# Space-charge smoothing of shot noise in a planar diode: solution key

**Problem.** A hot cathode at temperature $T_c$ emits electrons toward a plane anode. The space charge forms a potential minimum in front of the cathode.

(a) Find the response of the anode current to a small fluctuation in the emission at a given energy.
(b) Derive the low-frequency noise $S=\Gamma^2\,2eI$ in the limit of large anode voltage.
(c) Write $S$ as thermal noise of the differential conductance $g=dI/dV$.
(d) Evaluate the result for a BaO-coated cathode at 1100 K and an anode voltage of 100 V.

## Premises and conventions

1. The diode is one-dimensional, with electrode spacing $d$. Electrons move without collisions, nonrelativistically and without a magnetic field. No ions are present, and the anode absorbs every electron that reaches it.
2. $V$ is the potential just outside the anode minus that just outside the cathode, so any contact potential is included in it. $V$ is held constant when noise is computed.
3. Electrons are emitted independently. Let $w$ be the kinetic energy of motion normal to the cathode, in units of $kT_c$. The emitted current density in $dw$ is $J_s e^{-w}dw$.
4. Fluctuations are slow compared with all electron transit times, so the steady-state equations hold at each instant.
5. The potential has a single minimum between the electrodes. Its depth below the cathode is $\eta_m kT_c/e$ with $\eta_m>0$. The limit taken is $N\equiv eV/kT_c\to\infty$ at fixed $\eta_m$.

Here $e>0$, the electron charge is $-e$, and $J$ is the magnitude of the current density. Spectral densities are one-sided, so independent arrivals with mean current $I$ give $2eI$.

## Step 1. Steady state

Let $\eta\ge0$ be the potential measured from the minimum, in units of $kT_c/e$. It equals $\eta_m$ at the cathode and $\eta_a=N+\eta_m$ at the anode. An electron emitted with $w$ has energy $u=w-\eta_m$ at the minimum, in units of $kT_c$. It passes if $u>0$, hence

$$J=\int_{\eta_m}^{\infty}J_se^{-w}dw=J_se^{-\eta_m},$$

and the passing current is distributed as $Je^{-u}du$.

At potential $\eta$ the speed is $v_T\sqrt{\eta+u}$ with $v_T=\sqrt{2kT_c/m}$. On the anode side of the minimum, Poisson's equation is therefore

$$\frac{d^2\eta}{dx^2}=\kappa\int_0^\infty\frac{e^{-u}du}{\sqrt{\eta+u}},\qquad \kappa=\frac{eJ}{\varepsilon_0kT_cv_T}.$$

Multiply by $d\eta/dx$ and integrate from the minimum, where the field vanishes:

$$\frac12\left(\frac{d\eta}{dx}\right)^2=\kappa h(\eta),\qquad h(\eta)=\int_0^\infty 2e^{-u}\left(\sqrt{\eta+u}-\sqrt u\right)du .$$

The integral is

$$h(\eta)=2\sqrt\eta-\sqrt\pi+\sqrt\pi\,e^{\eta}\,\mathrm{erfc}\sqrt\eta .$$

For large $\eta$ the last term tends to zero, so $h\to2\sqrt\eta-\sqrt\pi$.

On the cathode side, electrons with $u=-s<0$ turn back and contribute to the density twice, once in each direction. The corresponding function is

$$h_c(\eta)=h(\eta)+\int_0^{\eta}4e^{s}\sqrt{\eta-s}\,ds .$$

Adding the two distances gives the condition that fixes the depth of the minimum:

$$d=\frac{1}{\sqrt{2\kappa}}\left[\int_0^{\eta_a}\frac{d\eta}{\sqrt{h}}+\int_0^{\eta_m}\frac{d\eta}{\sqrt{h_c}}\right].\tag{1}$$

## Step 2. Response to extra emission

Add a small current density $\epsilon$ of electrons that pass the minimum with energy $u$. By the same integration as in Step 1, it adds $\epsilon g_u$ to both $Jh$ and $Jh_c$, where

$$g_u(\eta)=2\left(\sqrt{\eta+u}-\sqrt u\right).$$

The minimum shifts by $\delta\eta_m$. The thermal current then changes by $\delta J_c=-J\,\delta\eta_m$, while its distribution in $u$ keeps the form $e^{-u}$. Thus $Jh$ changes by $\delta J_c\,h+\epsilon g_u$, and $Jh_c$ by $\delta J_c\,h_c+\epsilon g_u$. Since $V$ is fixed, $\delta\eta_a=\delta\eta_m$.

The spacing $d$ is fixed too. Varying (1), including its upper limits, and multiplying by a common factor gives

$$0=-\int_0^{\eta_a}\frac{\delta J_c h+\epsilon g_u}{h^{3/2}}d\eta-\int_0^{\eta_m}\frac{\delta J_c h_c+\epsilon g_u}{h_c^{3/2}}d\eta+2J\delta\eta_m\left[\frac1{\sqrt{h(\eta_a)}}+\frac1{\sqrt{h_c(\eta_m)}}\right].$$

Define

$$\Xi=\int_0^{\eta_a}\frac{d\eta}{\sqrt h},\quad A=\int_0^{\eta_m}\frac{d\eta}{\sqrt{h_c}}+\frac2{\sqrt{h(\eta_a)}}+\frac2{\sqrt{h_c(\eta_m)}},\quad G_u=\int_0^{\eta_m}\frac{g_u}{h_c^{3/2}}d\eta .$$

The total change of the anode current density is $\delta J=\epsilon+\delta J_c$. Substituting $\delta J_c=\delta J-\epsilon$ and $J\delta\eta_m=-\delta J_c$ yields

$$\gamma(u)\equiv\frac{\delta J}{\epsilon}=\frac{\displaystyle\int_0^{\eta_a}\frac{h-g_u}{h^{3/2}}\,d\eta+A-G_u}{\Xi+A}.\tag{2}$$

## Step 3. Large anode voltage

As $\eta\to\infty$ at fixed $u$,

$$h-g_u\to2\sqrt u-\sqrt\pi,\qquad \frac{h}{2\sqrt\eta}\to1 .$$

The integrals up to $\eta_a$ therefore have the leading terms

$$\int_0^{\eta_a}\frac{h-g_u}{h^{3/2}}d\eta\simeq\frac{2\sqrt u-\sqrt\pi}{2^{3/2}}\,4\eta_a^{1/4},\qquad
\Xi\simeq\frac{1}{\sqrt2}\,\frac43\,\eta_a^{3/4}.$$

At fixed $\eta_m$ and $u$, $A$ and $G_u$ stay bounded, so they drop out of the leading terms of the numerator and denominator in (2). Since $\eta_a/N\to1$,

$$\boxed{\;\gamma(u)\simeq\frac{3}{\sqrt N}\left(\sqrt u-\frac{\sqrt\pi}{2}\right)\;}\tag{3}$$

This answers (a). The order $N^0$ has cancelled: the shift of the minimum removes the added current at that order. At the order that remains, a group with $u>\pi/4$ raises the anode current and a group with $u<\pi/4$ lowers it.

The scaled response $\sqrt N\,\gamma(u)$ from (3) is plotted against the energy $u$ at the minimum, on a logarithmic energy axis; in this limit it depends on neither $N$ nor $\eta_m$. It levels off toward $-3\sqrt\pi/2$ for the slowest passing electrons, crosses zero at $u=\pi/4$ and keeps rising for faster ones.

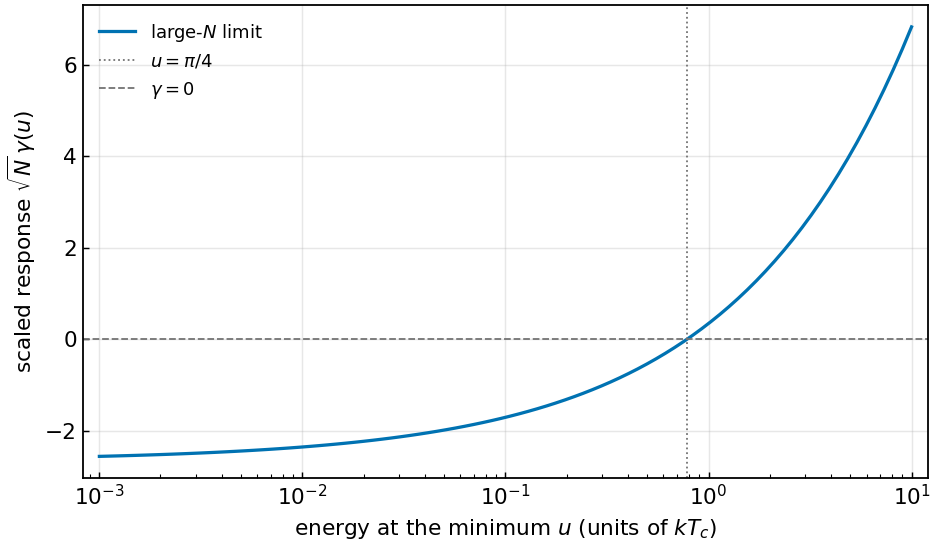

**Electrons that turn back.** A fluctuation $\epsilon$ at $u=-s$, with $0<s<\eta_m$, carries no current to the anode itself. It adds $4\epsilon\sqrt{\eta-s}$ to $Jh_c$ for $\eta>s$. The same variation of (1) gives

$$\gamma_r(s)=-\frac{K(s)}{\Xi+A},\qquad K(s)=\int_s^{\eta_m}\frac{4\sqrt{\eta-s}}{h_c^{3/2}}d\eta .$$

The derivative of $h_c$ is positive and continuous on $[0,\eta_m]$, so $h_c\ge c\,\eta$ there with some $c>0$. Hence $K(s)\le4c^{-3/2}\ln(\eta_m/s)$, whose square is integrable over $s$. The contribution of these electrons to $\Gamma^2$ is therefore at most of order $\Xi^{-2}$, that is $N^{-3/2}$.

**Integration over $u$.** To insert (3) under an integral over $u$, a bound independent of $N$ is needed.

- For $\eta\ge1$, the closed form of $h$ gives $|h-g_u|\le2\sqrt u+\sqrt\pi$, and $h$ is at least a positive constant times $\sqrt\eta$.
- For $\eta\le1$, $h$ is at least a positive constant times $\eta$, and $g_u\le2\eta/\sqrt{\eta+u}$. The integral of $g_u/h^{3/2}$ over this range then grows at most as $|\ln u|$ when $u\to0$. The same argument applies to $G_u$.

So, for large $N$, $\sqrt N\,|\gamma(u)|$ is bounded by a constant times $1+\sqrt u+|\ln u|$. The square of this bound is integrable with weight $e^{-u}$, and dominated convergence permits the limit under the integral.

## Step 4. Noise

By premise 3, emission fluctuations in different energy intervals are uncorrelated. For cathode area $a$ and $I=aJ$, the interval $du$ has spectral density $2eIe^{-u}du$. Each fluctuation reaches the anode circuit multiplied by its response, so

$$S=2eI\left[\int_0^\infty e^{-u}\gamma^2(u)\,du+\int_0^{\eta_m}e^{s}\gamma_r^2(s)\,ds\right].$$

The second integral is at most of order $N^{-3/2}$ by Step 3. For the first, use

$$\int_0^\infty e^{-u}u\,du=1,\qquad \int_0^\infty e^{-u}\sqrt u\,du=\frac{\sqrt\pi}{2},$$

which give

$$\int_0^\infty e^{-u}\left(\sqrt u-\frac{\sqrt\pi}2\right)^2du=1-\frac\pi2+\frac\pi4=1-\frac\pi4 .$$

To leading order in $1/N$,

$$\boxed{\;S=\Gamma^2\,2eI,\qquad\Gamma^2=9\left(1-\frac\pi4\right)\frac{kT_c}{eV}\;}\tag{4}$$

This answers (b).

## Step 5. Current and conductance

Keep the leading term of (1), $d\simeq\Xi/\sqrt{2\kappa}$. With $\Xi^2\simeq\frac89N^{3/2}$ this gives $\kappa=\frac49N^{3/2}/d^2$. Inserting the definition of $\kappa$ yields the Child–Langmuir law

$$J=\frac{4\varepsilon_0}{9}\sqrt{\frac{2e}{m}}\,\frac{V^{3/2}}{d^2}.\tag{5}$$

For the conductance, vary $V$ in (1) without extra emission. Now $\delta\eta_a=\delta\eta_m+e\,\delta V/kT_c$, and the variation of Step 2 becomes

$$\delta J\,(\Xi+A)=\frac{2J}{\sqrt{h(\eta_a)}}\,\frac{e\,\delta V}{kT_c}.$$

Since $\sqrt{h(\eta_a)}\,\Xi\simeq\frac43N$, the leading result is

$$g=\frac{dI}{dV}=\frac{3I}{2V}.$$

Replace $I/V$ by $2g/3$ in (4):

$$S=18\left(1-\frac\pi4\right)kT_c\frac IV=12\left(1-\frac\pi4\right)kT_c\,g,$$

$$\boxed{\;S=4k(\theta T_c)\,g,\qquad\theta=3\left(1-\frac\pi4\right)\;}\tag{6}$$

The value is $\theta=$ 0.644. This answers (c): the noise equals the thermal noise of a conductance $g$ at temperature $\theta T_c$.

## Step 6. Numerical illustration

The given data are $T_c=$ 1100 K and $V=$ 100 V. The BaO-coated cathode is represented by a model emitter with an assumed saturation current density $J_s=$ 1 A/cm². The spacing is assumed to be 3 mm and the area 1 cm². The leading-order formulas are used throughout.

**Current.** Equation (5) gives $J=$ 25.9 mA/cm² and $I=$ 25.9 mA. Since $J<J_s$, the model has a potential minimum, with $\eta_m=\ln(J_s/J)=$ 3.65. The voltage ratio is $N=$ 1050, so $\eta_m$ is less than a hundredth of $N$.

**Smoothing.** Equation (4) gives $\Gamma^2=$ 0.00183 and $\Gamma=$ 0.0428.

**Spectral density.** The conductance is $g=$ 3.89 × 10⁻⁴ A/V and the equivalent temperature is $\theta T_c=$ 708 K. Equation (6) then gives $S=$ 1.52 × 10⁻²³ A²/Hz, compared with $2eI=$ 8.31 × 10⁻²¹ A²/Hz for independent arrivals.

**Noise current.** Take an assumed bandwidth of 10 kHz in which premise 4 holds. The root-mean-square noise current of the model diode is

$\sqrt{S\,\Delta f}=$ 0.390 nA,

whereas unsmoothed shot noise at the same current would give 9.12 nA. This completes (d).